# First-order energies of the 1s2s and 1s2p terms in two-electron ions

Two electrons move around a point nucleus of charge number $Z$, held fixed at the origin. The Hamiltonian is non-relativistic and contains no spin-dependent terms. In hartree atomic units (lengths in $a_0$, energies in $E_h$) it reads

$$H=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\right)+\frac{1}{r_{12}} .$$

The problems below derive the energies of the singlet and triplet terms of 1s2s and 1s2p through first order in the electron repulsion:

$$E=-\frac{5Z^2}{8}+J\pm K,\qquad +\ \text{singlet},\quad -\ \text{triplet}.$$

The last problem applies them to the interval between $2\,^1S$ and $2\,^3S$ in Li⁺.

## Problem 1: Where the powers of Z come from

**Task.** Show that the repulsion acts as a perturbation of strength $1/Z$, and find the unperturbed energy of the configurations 1s2s and 1s2p.

**Solution.** Substitute $\mathbf r_i=\boldsymbol\rho_i/Z$. Then $\nabla_{r}^2=Z^2\nabla_\rho^2$, $Z/r_i=Z^2/\rho_i$ and $1/r_{12}=Z/\rho_{12}$, so

$$H=Z^2\left[h_0+\frac1Z\,\frac{1}{\rho_{12}}\right],\qquad h_0=\sum_{i}\left(-\tfrac12\nabla_{\rho_i}^2-\frac1{\rho_i}\right).$$

The bracket contains $Z$ through the factor $1/Z$ alone. Its eigenvalues therefore have the perturbation series $\varepsilon_0+\varepsilon_1/Z+\varepsilon_2/Z^2+\dots$, and

$$E=Z^2\varepsilon_0+Z\varepsilon_1+\varepsilon_2+\dots$$

The first-order energy is linear in $Z$, and the second-order energy does not depend on $Z$.

The operator $h_0$ describes two independent electrons at unit nuclear charge. With one electron in $n=1$ and the other in $n=2$,

$$\varepsilon_0=-\frac12-\frac18=-\frac58 .$$

This value is the same for 1s2s and 1s2p, so the perturbation has to be treated as one of a degenerate level.

## Problem 2: The right zeroth-order states

**Task.** Find the combinations that diagonalise $1/r_{12}$ in the degenerate level, and express their first-order energies through two integrals.

**Solution.** One electron occupies 1s with either spin (two choices), and the other occupies one of four $n=2$ orbitals with either spin (eight choices). The level thus holds 16 antisymmetric states.

The repulsion commutes with the total orbital angular momentum $\mathbf L$ and the total spin $\mathbf S$. Matrix elements between states that differ in $L$, $M_L$, $S$ or $M_S$ therefore vanish. The configuration 1s2s gives $L=0$, and 1s2p gives $L=1$. Each occurs with $S=0$ and $S=1$:

| Term | Number of states |
|---|---|
| 1s2s $^1S$ | 1 |
| 1s2s $^3S$ | 3 |
| 1s2p $^1P$ | 3 |
| 1s2p $^3P$ | 9 |

These numbers add up to 16, and each set $(L,M_L,S,M_S)$ occurs once. The matrix of $1/r_{12}$ is diagonal in these states, and 1s2s does not mix with 1s2p at this order.

Let $a$ be the 1s orbital and $b$ the 2s or a 2p orbital. The singlet spin function is odd under exchange of the electrons, and the three triplet functions are even. Antisymmetry of the whole state then fixes the spatial parts:

$$\Phi_\pm=\frac{1}{\sqrt2}\left[a(1)b(2)\pm b(1)a(2)\right],$$

with $+$ for the singlet and $-$ for the triplet. Define the Coulomb and exchange integrals

$$J=\iint\frac{|a(1)|^2|b(2)|^2}{r_{12}}\,d^3r_1d^3r_2,\qquad
K=\iint\frac{a^*(1)b^*(2)\,b(1)a(2)}{r_{12}}\,d^3r_1d^3r_2 .$$

The expectation value of $1/r_{12}$ contains two direct terms and two cross terms:

$$\langle\Phi_\pm|\frac1{r_{12}}|\Phi_\pm\rangle=\tfrac12(J+J\pm K\pm K)=J\pm K .$$

By Problem 1, $J=Zj$ and $K=Zk$, where $j$ and $k$ are the integrals at unit nuclear charge.

## Problem 3: Reduction to radial integrals

**Task.** Carry out the angular integrations in $j$ and $k$.

**Solution.** Write each orbital as $P(\rho)Y_{lm}/\rho$. The normalised radial functions at unit charge are

$$P_{1s}=2\rho e^{-\rho},\qquad P_{2s}=\frac{\rho}{\sqrt2}\left(1-\frac{\rho}{2}\right)e^{-\rho/2},\qquad P_{2p}=\frac{\rho^2}{2\sqrt6}\,e^{-\rho/2}.$$

With $\rho_<$ and $\rho_>$ the smaller and the larger of $\rho_1,\rho_2$, the multipole expansion is

$$\frac1{\rho_{12}}=\sum_{l=0}^{\infty}\frac{\rho_<^l}{\rho_>^{l+1}}\,\frac{4\pi}{2l+1}\sum_{m=-l}^{l}Y_{lm}(1)Y_{lm}^*(2).$$

*Coulomb integrals.* The density $|a|^2$ is spherical, so the integration over its angles removes every term except $l=0$. With $b$ the 2s or a 2p orbital,

$$j=\int_0^\infty\!\!\int_0^\infty P_{1s}^2(\rho_1)\,\frac1{\rho_>}\,P_b^2(\rho_2)\,d\rho_1d\rho_2 .$$

*Exchange with 2s.* The product $ab$ is spherical as well, and again $l=0$ alone remains:

$$k_{2s}=\int_0^\infty\!\!\int_0^\infty f(\rho_1)\,\frac1{\rho_>}\,f(\rho_2)\,d\rho_1d\rho_2,\qquad f=P_{1s}P_{2s}.$$

*Exchange with 2p.* The product $a^*b$ has the angular factor $Y_{1m}/\sqrt{4\pi}$, which selects $l=1$. The two factors $1/\sqrt{4\pi}$ and the coefficient $4\pi/3$ combine to $1/3$:

$$k_{2p}=\frac13\int_0^\infty\!\!\int_0^\infty g(\rho_1)\,\frac{\rho_<}{\rho_>^2}\,g(\rho_2)\,d\rho_1d\rho_2,\qquad g=P_{1s}P_{2p}.$$

The result is the same for $m=-1,0,1$, as the rotational symmetry of the $P$ terms requires.

## Problem 4: The Coulomb integrals

**Task.** Evaluate $j_{2s}$ and $j_{2p}$.

**Solution.** First find the potential energy of an electron at $\rho$ in the field of the 1s charge cloud. The charge inside $\rho$ acts as if it sat at the origin, and each shell outside contributes the inverse of its own radius:

$$U(\rho)=\frac1\rho\int_0^\rho 4s^2e^{-2s}ds+\int_\rho^\infty 4s\,e^{-2s}ds
=\frac1\rho-\left(1+\frac1\rho\right)e^{-2\rho}.$$

Then $j=\int_0^\infty P_b^2\,U\,d\rho$. The term $1/\rho$ contributes $\langle1/\rho\rangle=1/n^2=1/4$ for both orbitals. The rest follows from

$$\int_0^\infty\rho^n e^{-3\rho}d\rho=\frac{n!}{3^{n+1}} .$$

For 2s, expand the polynomial:

$$\frac{\rho^2}{2}\left(1-\frac\rho2\right)^2\left(1+\frac1\rho\right)=\frac12\left(\rho-\frac34\rho^3+\frac14\rho^4\right).$$

Hence

$$j_{2s}=\frac14-\frac12\left(\frac{1!}{3^2}-\frac34\,\frac{3!}{3^4}+\frac14\,\frac{4!}{3^5}\right)=\frac14-\frac{13}{324}=\frac{17}{81}.$$

For 2p,

$$j_{2p}=\frac14-\frac1{24}\left(\frac{4!}{3^5}+\frac{3!}{3^4}\right)=\frac14-\frac{7}{972}=\frac{59}{243}.$$

The subtracted term measures how far the outer electron penetrates the 1s cloud. It is larger for 2s than for 2p, so the 1s cloud repels the 2s electron less.

Penetration lowers the repulsion more for 2s than for 2p, and it does so closer to the nucleus, as the integrands $P_b^2\,(1/\rho-U)$ of the two subtracted terms show at unit nuclear charge. The areas under the curves are the subtracted terms themselves, 0.0401 for 2s and 0.00720 for 2p. Around the node of $P_{2s}$ at $\rho=2$ the 2p curve is the higher one, but both are small there.

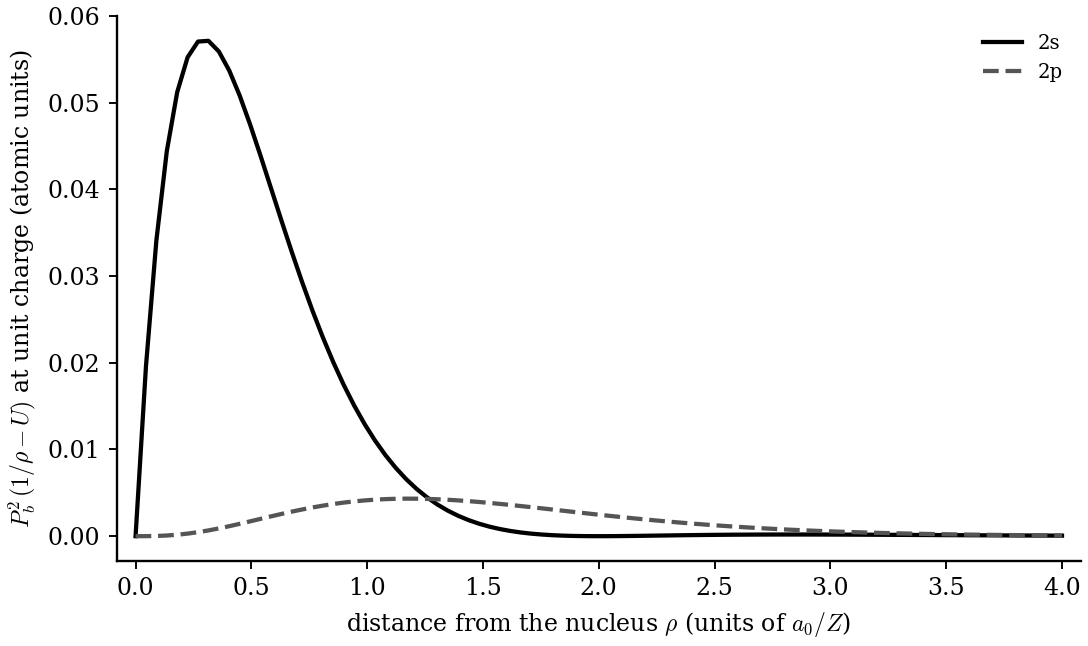

## Problem 5: The exchange integrals

**Task.** Evaluate $k_{2s}$ and $k_{2p}$.

**Solution.** Both integrands are symmetric in $\rho_1$ and $\rho_2$. It suffices to integrate over the region where one radius is the smaller and to double the result.

*1s2s.* Here $f(\rho)=\sqrt2\,\rho^2(1-\rho/2)e^{-3\rho/2}$. Its running integral is

$$\int_0^\rho f(s)\,ds=\frac{\sqrt2}{3}\,\rho^3e^{-3\rho/2},$$

as differentiation confirms. It vanishes for $\rho\to\infty$, which is the orthogonality of 1s and 2s. Therefore

$$k_{2s}=2\int_0^\infty\frac{f(\rho)}{\rho}\,\frac{\sqrt2}{3}\rho^3e^{-3\rho/2}\,d\rho
=\frac43\int_0^\infty\left(\rho^4-\frac{\rho^5}2\right)e^{-3\rho}d\rho .$$

The factorial formula gives

$$k_{2s}=\frac43\left(\frac{4!}{3^5}-\frac12\,\frac{5!}{3^6}\right)=\frac{16}{729}.$$

*1s2p.* Here $g(\rho)=\rho^3e^{-3\rho/2}/\sqrt6$. Let $s$ be the smaller radius and $\rho$ the larger:

$$k_{2p}=\frac23\cdot\frac16\int_0^\infty s^4e^{-3s/2}\left[\int_s^\infty\rho\,e^{-3\rho/2}d\rho\right]ds .$$

The inner integral is

$$\int_s^\infty\rho\,e^{-3\rho/2}d\rho=\left(\frac{2s}3+\frac49\right)e^{-3s/2}.$$

Insert it and use the factorial formula again:

$$k_{2p}=\frac19\left(\frac23\,\frac{5!}{3^6}+\frac49\,\frac{4!}{3^5}\right)=\frac{112}{3^8}.$$

## Problem 6: The four energies and their order

**Task.** Assemble the first-order energies and order the four terms.

**Solution.** The integrals for nuclear charge $Z$ are

$$J_{1s2s}=\frac{17Z}{81},\quad K_{1s2s}=\frac{16Z}{729},\quad J_{1s2p}=\frac{59Z}{243},\quad K_{1s2p}=\frac{112Z}{3^8}.$$

Write $E=-5Z^2/8+cZ$ with $c=j\pm k$:

| Term | $c$ in closed form | $c$ as a decimal |
|---|---|---|
| 1s2s $^3S$ | $137/729$ | 0.1879 |
| 1s2p $^3P$ | $59/243-112/3^8$ | 0.2257 |
| 1s2s $^1S$ | $169/729$ | 0.2318 |
| 1s2p $^1P$ | $59/243+112/3^8$ | 0.2599 |

The table runs from the lowest first-order energy to the highest. Both exchange integrals are positive, so each triplet lies below its singlet. The splittings are twice the exchange integrals:

$$\Delta E_{1s2s}=\frac{32Z}{729},\qquad \Delta E_{1s2p}=\frac{224Z}{3^8}.$$

They arise although $H$ contains no spin operator: the spin state fixes the exchange symmetry of the spatial function, and that symmetry fixes the sign of $K$.

The $^3P$ and $^1S$ coefficients differ by $40/3^8$ alone. Their first-order separation is $40Z/3^8$, while the second-order terms do not depend on $Z$. The order of these two terms at a given $Z$ is therefore not settled by the first-order energies.

## Problem 7: A bound on what first order leaves out

**Task.** Use a variable orbital charge to show that the lowest $^3S$ level lies below its first-order energy by at least an amount independent of $Z$.

**Solution.** Take the 1s2s triplet function $\Phi_-$ built from hydrogenic orbitals of charge $\eta$ in place of $Z$. The expectation values are

- kinetic energy: $\eta^2(\tfrac12+\tfrac18)=5\eta^2/8$;
- attraction to the nucleus: $-Z\eta(1+\tfrac14)=-5Z\eta/4$;
- repulsion: $c\,\eta$ with $c=137/729$.

Their sum is

$$W(\eta)=\frac58\eta^2-\frac54Z\eta+c\,\eta .$$

At $\eta=Z$ it equals the first-order energy of Problem 6. The condition $dW/d\eta=0$ gives $\eta=Z-4c/5$, and

$$W_{\min}=-\frac{5Z^2}{8}+cZ-\frac25c^2 .$$

The trial function is a triplet with $L=0$. By the variational principle within that symmetry, $W_{\min}$ is an upper bound to the lowest $^3S$ eigenvalue of $H$. This level, named $2\,^3S$, thus lies at least $2c^2/5$ below its first-order energy.

The argument does not carry over unchanged to $2\,^1S$, because the ground state 1s² $^1S$ has the same symmetry and lies lower.

## Problem 8: The singlet–triplet interval of 1s2s in Li⁺

**Task.** Find the first-order energies of $2\,^1S$ and $2\,^3S$ in Li⁺ and the interval between them. State what Problem 7 adds.

**Solution.** Li⁺ has two electrons and $Z$ = 3. The zero of energy is the bare nucleus with both electrons at rest at infinity. Inserting $Z$ in the formulas of Problem 6 gives

| Level | $E$ in $E_h$ | $E$ in eV |
|---|---|---|
| $2\,^1S$ | −4.9295 | −134.14 |
| $2\,^3S$ | −5.0612 | −137.72 |

The unperturbed energy and the Coulomb integral are common to both levels and cancel in the difference:

$$E(2\,^1S)-E(2\,^3S)=\Delta E_{1s2s}=\frac{32Z}{729}\,E_h .$$

For Li⁺ this is 0.1317 hartree, or 3.583 eV. The corresponding wavenumber, $\Delta E/(hc)$, is 2.890 × 10⁴ cm⁻¹. The triplet is the lower level.

Problem 7 shows that the $2\,^3S$ eigenvalue of $H$ lies at least 0.384 eV below the triplet energy in the table. This minimum shift is 10.7 % of the first-order interval. The shift of $2\,^1S$ beyond first order is not determined here, and it enters the interval with the opposite sign. The value of 3.583 eV is therefore the term linear in $Z$, and neither an upper nor a lower bound on the full interval follows from it.

The corrections to the interval begin with a term independent of $Z$. Relative to the first-order interval that term falls as $1/Z$ along the series of two-electron ions.